FRANTZ-NODVIK EXTRACTION IN A CO₂ PREAMPLIFIER: TWO DERIVATIONS

1. What I want to show

A pulse of fluence J_in (energy per unit area) enters an amplifier that has been pumped beforehand. I want the fluence J_out that leaves it. With small-signal gain G₀ > 1 and saturation fluence Js, the claim is

  J_out = Js ln[1 + G₀ (exp(J_in/Js) − 1)],  (1)

and the extracted fluence obeys

  J_out − J_in < Js ln G₀  for every finite J_in.  (2)

My model of the preamplifier is one pass through a medium between z = 0 and z = L. The beam is a plane wave with the same intensity over its whole cross-section. The radiation couples one upper and one lower level, and all molecules in these levels respond with the same cross-section. During the pulse I set pumping, relaxation and non-saturable loss to zero.

Conventions. I(z, t) is the intensity and v the constant pulse speed. I use the retarded time τ = t − z/v, so that one value of τ labels the same slice of the pulse at every plane. The gain coefficient g(z, τ) is defined for intensity, not for field amplitude. Its value when the pulse front reaches plane z is g₀(z), which may vary along the tube. The small-signal gain is

  G₀ = exp(∫ g₀ dz), integrated from 0 to L.  (3)

For the levels I write N₂ and N₁ for the upper and lower population densities, w₂ and w₁ for their statistical weights, and r = w₂/w₁. With the stimulated-emission cross-section σ,

  g = σ n, n = N₂ − r N₁.  (4)

One stimulated emission lowers N₂ by one and raises N₁ by one, so it lowers n by 1 + r. I therefore define

  Js = hν / [σ (1 + r)],  (5)

where hν is the photon energy. The factor 1 + r belongs to a lower level that keeps its molecules during the pulse, as I have assumed. I take Js to be the same at every z.

2. First derivation: add up over time at each plane, then go along the tube

This route starts from the local rate equations. In the laboratory frame the intensity obeys ∂I/∂z + (1/v) ∂I/∂t = g I. At fixed τ the two derivatives combine into one:

  ∂I/∂z = g I.  (6)

The power added to the light per unit volume is g I, so the net number of stimulated emissions per unit volume and time is g I/(hν). Hence

  ∂N₂/∂τ = −g I/(hν), ∂N₁/∂τ = +g I/(hν).  (7)

I form n = N₂ − r N₁ and multiply by σ. With (5) this gives

  ∂g/∂τ = −σ (1 + r) g I/(hν) = −g I/Js.  (8)

At a fixed plane, (8) is linear in g. Let F(z, τ) be the fluence that has passed plane z up to retarded time τ, that is, the time integral of I. Then

  g(z, τ) = g₀(z) exp[−F(z, τ)/Js].  (9)

The gain left at a plane thus depends on the fluence that has passed, and the pulse shape has dropped out.

Next I integrate (6) over the whole pulse. Its right side is g I, which by (8) equals −Js ∂g/∂τ. The time integral is therefore Js times the fall in g. With J(z) for the full fluence at plane z,

  dJ/dz = Js g₀(z) [1 − exp(−J/Js)].  (10)

I scale the fluence, y = J/Js, and separate the variables:

  dy / (1 − e^(−y)) = g₀(z) dz.  (11)

Multiplying numerator and denominator on the left by e^y turns the left side into e^y dy/(e^y − 1), which is the differential of ln(e^y − 1). Integration from the entrance to the exit gives

  ln(e^(y_out) − 1) − ln(e^(y_in) − 1) = ln G₀,  (12)

or

  exp(J_out/Js) − 1 = G₀ [exp(J_in/Js) − 1].  (13)

Solving for J_out gives (1).

Equation (13) says that the quantity exp(J/Js) − 1 is simply multiplied by the small-signal gain. Two sections with the same Js and small-signal gains G₁ and G₂ therefore act together as one section with gain G₁G₂.

For the bound I subtract J_in from (1) and take the factor exp(J_in/Js) out of the logarithm:

  J_out − J_in = Js ln[G₀ − (G₀ − 1) exp(−J_in/Js)].  (14)

Since G₀ > 1 and the exponential is positive, the bracket is smaller than G₀. That is (2). As J_in grows without limit the bracket tends to G₀, so no smaller constant could replace Js ln G₀.

3. Second derivation: add up along the tube at each instant, then follow the pulse

This time I do not solve for the fluence inside the tube. I treat the amplifier as a store of energy and follow its total gain as the pulse passes.

First the store. Bringing n to zero takes n/(1 + r) net emissions per unit volume, because each one lowers n by 1 + r. The extractable energy per unit volume is hν n/(1 + r). By (4) and (5) this is Js g. Summed along the tube, the extractable energy per unit area is

  U(τ) = Js ∫ g(z, τ) dz = Js ln G(τ),  (15)

where G(τ) is the gain met by the slice of the pulse with label τ. The distribution of g along z has disappeared: the total alone fixes both the energy and the gain.

Now I send in a thin slice of duration dτ. It brings the energy I_in dτ per unit area and leaves with G I_in dτ. The change in gain caused by the slice itself alters this output only at second order in dτ. There is no loss, so the energy gained by the light is the energy given up by the store:

  dU = −(G − 1) I_in dτ.  (16)

As a clock I use the input fluence that has already entered, in units of Js, and call it s. Then ds = I_in dτ/Js, and s runs from 0 to x = J_in/Js. Equations (15) and (16) become

  d(ln G)/ds = −(G − 1), or dG/ds = −G (G − 1).  (17)

The substitution q = 1 − 1/G makes this linear:

  dq/ds = (1/G²) dG/ds = −(G − 1)/G = −q.  (18)

With G = G₀ at s = 0, the solution is q = (1 − 1/G₀) e^(−s), and so

  G(s) = 1 / [1 − (1 − 1/G₀) e^(−s)] = G₀ e^s / [1 + G₀ (e^s − 1)].  (19)

The output fluence is the sum of all amplified slices:

  J_out = Js ∫ G(s) ds, integrated from 0 to x.  (20)

In the last form of (19) the numerator is the derivative of the denominator. The integral is the logarithm of the denominator, which equals 1 at s = 0. Hence

  J_out = Js ln[1 + G₀ (e^x − 1)],  (21)

which is (1) again.

The bound follows here from energy. The store begins with Js ln G₀ and ends with Js ln G(x), so

  J_out − J_in = Js ln[G₀/G(x)].  (22)

By (19), G(x) > 1 for every finite x. Some extractable energy remains, and (2) follows. In this picture Js ln G₀ is the whole extractable energy per unit area.

The two routes can be compared at a point that neither used as input. From the first route, the gain coefficient left behind the pulse is g₀ exp(−J(z)/Js). Integrated along the tube, it must give ln G(x) from the second. For a uniform tube, with ζ = z/L, the first route gives

  ∫ ln G₀ / [1 + G₀^ζ (e^x − 1)] dζ, from 0 to 1,  (23)

and the integral is ln{G₀ e^x/[1 + G₀ (e^x − 1)]}, which is ln G(x).

4. What each route assumes

Shared premises:

– The beam is plane and uniform across its section, and it makes one pass in one direction.
– The gain follows the populations at each instant, with one cross-section for all participating molecules.
– Pumping and relaxation do nothing while the pulse passes a given plane. The initial g₀(z) is the gain at the arrival of the front, so the transit time of the tube does not enter.
– There is no non-saturable loss.
– Js is the same along the tube.

The first route uses these premises locally. It needs the rate law (8) at each plane, and its time integral closes because the remaining gain depends on the passed fluence alone. Constant Js enters at the separation (11). If Js varied with z, equation (10) would still hold plane by plane, but y = J/Js would acquire an extra term from the slope of Js, and (11) would not follow. If I add a constant loss coefficient α to (6), the time integral still closes and gives

  dJ/dz = Js g₀ [1 − exp(−J/Js)] − α J.  (24)

This is still an equation for the fluence alone, but the step to (12) is lost.

The second route uses the premises globally. It needs the proportionality (15) between stored energy and the logarithm of the total gain, and the energy balance (16). It never asks where along the tube the energy was taken. Constant Js enters at (15): if Js varied with z, the same ln G could belong to different stored energies. Loss enters at (16): part of the energy given up by the medium would be absorbed on the way, and that part depends on the intensity inside the tube. The equation for G alone would then no longer close.

The routes also deliver different by-products. The first gives the fluence and the remaining gain at every plane. The second gives the gain for every slice, and so the output shape I_out(τ) = G(τ) I_in(τ).

5. The preamplifier at low input fluence

I now ask how low the input must be for the gain to stay near G₀. With x = J_in/Js and y(x) = J_out/Js, differentiation of (1) gives

  y′ = G₀/D, y″ = −G₀ (G₀ − 1) e^(−x)/D²,
  D = G₀ − (G₀ − 1) e^(−x).  (25)

At x = 0, D = 1, so y′ = G₀ and y″ = −G₀ (G₀ − 1). For x > 0, e^(−x) falls and D rises, so y″ is negative and smaller in magnitude than at x = 0. Integrating twice from x = 0 gives

  1 − (G₀ − 1) x/2 < J_out/(G₀ J_in) < 1.  (26)

The parameter that controls the gain drop at low input is therefore (G₀ − 1) J_in/Js. A small J_in/Js is not enough by itself when G₀ is large.

For numbers I take a model preamplifier with an assumed G₀ = 100 and an assumed Js = 100 mJ/cm². Its extractable energy per unit area is Js ln G₀ = 461 mJ/cm². For three chosen inputs, equation (1) gives:

J_in = 0.02 mJ/cm²:
  J_out = 1.98 mJ/cm²
  fluence gain J_out/J_in = 99.0
  extracted share of Js ln G₀ = 0.426 %

J_in = 0.2 mJ/cm²:
  J_out = 18.2 mJ/cm²
  fluence gain J_out/J_in = 91.2
  extracted share of Js ln G₀ = 3.92 %

J_in = 2 mJ/cm²:
  J_out = 111 mJ/cm²
  fluence gain J_out/J_in = 55.3
  extracted share of Js ln G₀ = 23.6 %

In the third case J_in/Js is 0.0200, yet the fluence gain is below three fifths of G₀. The front of that pulse meets the gain 100, while its end meets G(x) = 33.8. The later part of the pulse is thus amplified less than the front, and the output shape differs from the input shape.

The fluence gain J_out/J_in is plotted against the input fluence J_in for G₀ = 100 and Js = 100 mJ/cm², together with the two limits from (26). At low input the gain stays close to G₀ and the lower limit follows it closely. Towards the right edge the lower limit drops almost to zero, while the gain from (1) is still above half of G₀.

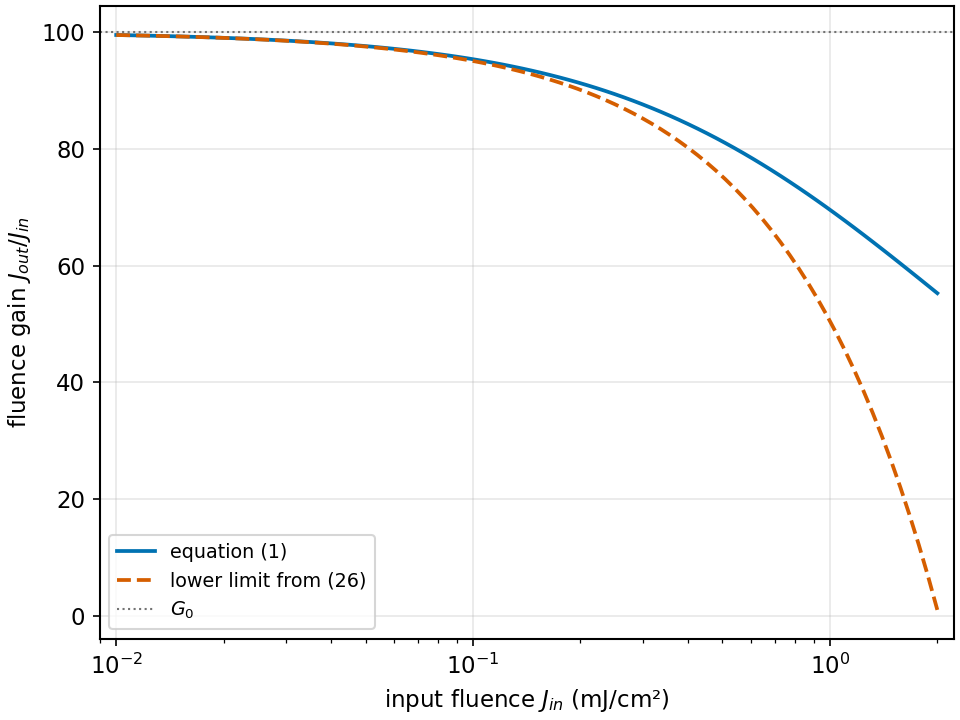

The lower limit in (26) also gives a working condition. To keep the relative drop in fluence gain below δ, it is sufficient that

  J_in ≤ 2 δ Js/(G₀ − 1).  (27)

For δ = 0.05 the model preamplifier may receive up to 0.101 mJ/cm². At that input, equation (1) gives a fluence gain of 95.3, which is above the required (1 − δ) G₀ = 95.